## Problem

In a stacked-die package a bonded wire runs from bond 1 on the upper die to bond 2 on a lower surface. A hook under the wire pulls it upward with a vertical force $F$ and divides it into two legs. Leg 1 runs from the hook to bond 1 and makes the angle $a_1$ with the horizontal. Leg 2 runs from the hook to bond 2 and makes the angle $a_2$ with the horizontal.

(a) Find the tensions $T_1$ and $T_2$ in the two legs.
(b) Express them through the positions of the bonds and the hook.
(c) Find the vertical and horizontal loads on the bonds, and the effect of the height step between them.
(d) Find the friction needed to keep the wire from sliding over the hook.
(e) Find the hook position at which the two tensions are equal.
(f) Evaluate the results for a model stack.

## Premises and conventions

1. The bonds, the hook and both legs lie in one vertical plane. The $x$ axis points horizontally from bond 1 towards bond 2, and the $y$ axis points upward.
2. The wire is at rest. It is perfectly flexible, so it transmits a force along its tangent and no bending moment. Its weight is left out.
3. The total force of the hook on the wire is vertical and has magnitude $F$. This total is the sum of the normal and frictional contact forces.
4. The bonds lie on opposite sides of the hook and below it, so $0<a_1<\pi/2$ and $0<a_2<\pi/2$. The angles are those of the loaded wire.
5. In the geometry of the legs, the hook contact is treated as a point.

## Solution

### (a) Tensions from the force balance

**Shape of a leg.** Cut any piece out of a leg between the hook and the bond. The forces on this piece are the two tensions at its ends. Since the piece is at rest, they are equal in magnitude and opposite in direction. Each acts along the local tangent, so the tangents at the two cuts are parallel. The cuts were arbitrary. Each leg is therefore straight and has one tension along its whole length.

**Forces at the hook.** Now isolate the short portion of wire that touches the hook. Leg 1 pulls it towards bond 1, to the left and downward. Leg 2 pulls it towards bond 2, to the right and downward. The three forces are

$$
\mathbf T_1=T_1\begin{pmatrix}-\cos a_1\\-\sin a_1\end{pmatrix},\qquad
\mathbf T_2=T_2\begin{pmatrix}\cos a_2\\-\sin a_2\end{pmatrix},\qquad
\mathbf F=\begin{pmatrix}0\\F\end{pmatrix}.
$$

Their sum vanishes at rest. The horizontal and vertical components give

$$
T_1\cos a_1=T_2\cos a_2, \tag{1}
$$

$$
T_1\sin a_1+T_2\sin a_2=F. \tag{2}
$$

**Elimination of $T_2$.** Multiply (2) by $\cos a_2$:

$$
T_1\sin a_1\cos a_2+(T_2\cos a_2)\sin a_2=F\cos a_2 .
$$

By (1), the bracket equals $T_1\cos a_1$. Hence

$$
T_1\left(\sin a_1\cos a_2+\cos a_1\sin a_2\right)=F\cos a_2 .
$$

The bracket is now $\sin(a_1+a_2)$ by the addition theorem. Premise 4 gives $0<a_1+a_2<\pi$, so this sine is positive and division by it is allowed:

$$
\boxed{T_1=\frac{F\cos a_2}{\sin(a_1+a_2)}} \tag{3}
$$

**The other leg.** Equation (1) gives $T_2=T_1\cos a_1/\cos a_2$, where $\cos a_2>0$. Inserting (3) yields

$$
\boxed{T_2=\frac{F\cos a_1}{\sin(a_1+a_2)}} \tag{4}
$$

This is (3) with the two angles exchanged. Both tensions are positive, as a flexible wire requires.

**Comparison of the legs.** Dividing (3) by (4) gives

$$
\frac{T_1}{T_2}=\frac{\cos a_2}{\cos a_1}. \tag{5}
$$

The cosine decreases between $0$ and $\pi/2$. The steeper leg therefore carries the larger tension.

**Two checks.** For $a_1=a_2=a$, the identity $\sin 2a=2\sin a\cos a$ reduces both results to

$$
T_1=T_2=\frac{F}{2\sin a}. \tag{6}
$$

This agrees with (2), in which each leg then supplies half of the vertical force. In the limit $a_1\to\pi/2$ at fixed $a_2$, the denominator tends to $\cos a_2$, so $T_1\to F$ and $T_2\to0$. A vertical leg then takes the whole hook force.

### (b) Tensions from the stack geometry

Let $x_1$ and $x_2$ be the horizontal distances from the hook to bonds 1 and 2. Let $h_1$ and $h_2$ be the heights of the hook above these bonds. All four lengths are positive. With bond 1 higher than bond 2 by the step $s$, and with the horizontal span $d$,

$$
h_2=h_1+s,\qquad d=x_1+x_2. \tag{7}
$$

The straight legs have lengths $\ell_i=\sqrt{x_i^2+h_i^2}$, so

$$
\cos a_i=\frac{x_i}{\ell_i},\qquad \sin a_i=\frac{h_i}{\ell_i}.
$$

The addition theorem gives

$$
\sin(a_1+a_2)=\frac{h_1x_2+h_2x_1}{\ell_1\ell_2}.
$$

Inserting these expressions into (3) and (4), and cancelling one leg length in each, gives

$$
T_1=\frac{F\,x_2\,\ell_1}{h_1x_2+h_2x_1},\qquad
T_2=\frac{F\,x_1\,\ell_2}{h_1x_2+h_2x_1}. \tag{8}
$$

By (7), the common denominator can also be written as

$$
h_1x_2+h_2x_1=h_1d+s\,x_1. \tag{9}
$$

If $x_1$, $x_2$ and $h_1$ are held fixed, the numerator of $T_1$ does not depend on $s$, while the denominator grows with $s$. A larger step then lowers the tension in the leg to the upper bond.

### (c) Loads on the bonds

Each leg pulls its bond towards the hook. The horizontal loads have the same magnitude by (1); call it $Q$. From (8) and $\cos a_1=x_1/\ell_1$,

$$
Q=T_1\cos a_1=\frac{F\,x_1x_2}{h_1x_2+h_2x_1}. \tag{10}
$$

The upward loads are $V_i=T_i\sin a_i$, which gives

$$
V_1=\frac{F\,h_1x_2}{h_1x_2+h_2x_1},\qquad
V_2=\frac{F\,h_2x_1}{h_1x_2+h_2x_1}. \tag{11}
$$

Their sum is $F$, in agreement with (2).

**Check by moments.** Take the whole wire and place the origin at bond 2. The hook force $(0,F)$ acts at $(-x_2,h_2)$. Bond 1 exerts the reaction $(-Q,-V_1)$ at $(-d,s)$. The reaction of bond 2 acts at the origin and has no moment there, and by premise 2 the bonds apply no couples. A force $(f_x,f_y)$ at $(x,y)$ has the moment $xf_y-yf_x$. The moments therefore balance when

$$
-x_2F+dV_1+sQ=0,
$$

or

$$
V_1=\frac{x_2}{d}F-\frac{s}{d}Q. \tag{12}
$$

Substitution of (10) and (11) confirms this relation, since $dh_1x_2+s\,x_1x_2=x_2(h_1d+s\,x_1)$ and the last bracket is the denominator in (9).

For level bonds, $s=0$ and the upper-bond expression becomes the lever rule $V_1=Fx_2/d$. For $s>0$, the horizontal load contributes a moment, and $V_1$ lies below the lever-rule value by $sQ/d$.

### (d) Friction needed at the hook

Unequal tensions require a frictional force along the wire at the hook. Let the hook surface be smooth and convex, with a coefficient of static friction $\mu$ that is the same at every point of contact.

Consider a wire element that turns through the small angle $d\theta$ on the hook. Its end tensions are $T$ and $T+dT$. To first order, the balance normal to the wire gives the normal force $dN=T\,d\theta$. The balance along the wire requires a frictional force of magnitude $|dT|$. Coulomb's law for a contact at rest demands $|dT|\le\mu\,dN$, so

$$
\left|\frac{dT}{T}\right|\le\mu\,d\theta .
$$

Along the path from bond 1 to bond 2, the wire rises at the angle $a_1$ before the hook and descends at the angle $a_2$ after it. Its direction turns through $a_1+a_2$. Integration over the contact gives

$$
\left|\ln\frac{T_1}{T_2}\right|\le\mu\,(a_1+a_2),
$$

with the angles in radians. Using (5), the smallest sufficient coefficient is

$$
\mu_{\min}=\frac{\left|\ln(\cos a_2/\cos a_1)\right|}{a_1+a_2}. \tag{13}
$$

It is sufficient because a tension whose logarithm varies linearly with $\theta$ over the contact satisfies the local condition everywhere when $\mu\ge\mu_{\min}$.

For a frictionless hook, $\mu=0$ and the tensions must be equal. Equation (5) then requires $a_1=a_2$. Thus (3) and (4) with unequal angles describe a hook that holds the wire by friction.

### (e) Hook position for equal tensions

By (5), $T_1=T_2$ requires $\cos a_1=\cos a_2$. Both angles lie between $0$ and $\pi/2$, so they are equal, and so are their tangents:

$$
\frac{h_1}{x_1}=\frac{h_2}{d-x_1}.
$$

Solving for $x_1$ and using (7) gives

$$
x_1^{*}=\frac{h_1}{h_1+h_2}\,d=\frac{h_1}{2h_1+s}\,d. \tag{14}
$$

For $s>0$ this is less than $d/2$, so the equal-tension position lies nearer to the upper bond than to the lower one. The common angle $a^{*}$ follows from $h_1=x_1^{*}\tan a^{*}$:

$$
\tan a^{*}=\frac{h_1+h_2}{d}. \tag{15}
$$

The common tension is $F/(2\sin a^{*})$ by (6).

### (f) Numerical illustration: a model stack

A model stack has a height step $s=$ 0.3 mm between its bonds. The loaded hook stands $h_1=$ 0.25 mm above the upper bond, at horizontal distances $x_1=$ 0.5 mm and $x_2=$ 0.7 mm from the upper and lower bonds. The hook force is $F=$ 0.08 N. The coefficient of static friction between wire and hook is assumed to be $\mu=$ 0.3.

From (7), $h_2=$ 0.550 mm and $d=$ 1.20 mm. The angles follow from $\tan a_i=h_i/x_i$, the tensions from (3) and (4), and the upward loads from $V_i=T_i\sin a_i$.

| Quantity | Leg 1, upper bond | Leg 2, lower bond |
|---|---:|---:|
| Angle to the horizontal (degrees) | 26.6 | 38.2 |
| Tension (N) | 0.0696 | 0.0791 |
| Tension divided by hook force | 0.870 | 0.989 |
| Upward load on the bond (N) | 0.0311 | 0.0489 |

Leg 2 is steeper and carries the larger tension, as (5) requires. The horizontal load on each bond is $Q=$ 0.0622 N. The lever rule for level bonds would assign the upper bond an upward load of 0.0467 N. The step lowers this by $sQ/d=$ 0.0156 N, which gives the tabulated $V_1$.

Equation (13) gives $\mu_{\min}=$ 0.114. This is below the assumed $\mu$, so the wire does not slide over the hook in this model.

If the hook were placed for equal tensions at the same height $h_1$ and with the same span, (14) would put it at $x_1^{*}=$ 0.375 mm from the upper bond. Under the same hook force, each leg would then carry 0.0721 N.

Part (e), the search for equal tensions, is illustrated by plotting $T_1$ and $T_2$ against the hook position $x_1$, with $F=$ 0.08 N, $h_1=$ 0.25 mm, $s=$ 0.3 mm and $d=$ 1.20 mm held fixed. The curves cross at $x_1^{*}$. With the hook closer to the upper bond, leg 1 carries the larger tension; with the hook farther away, leg 2 does.

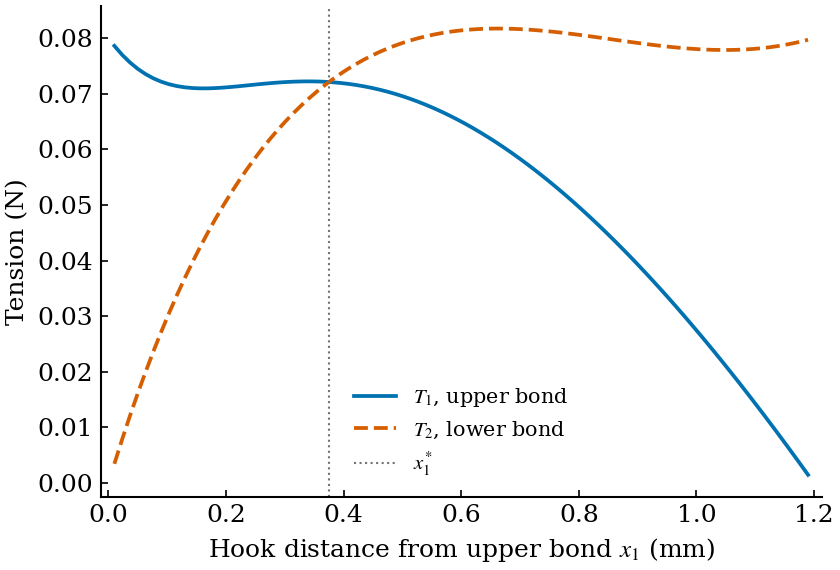

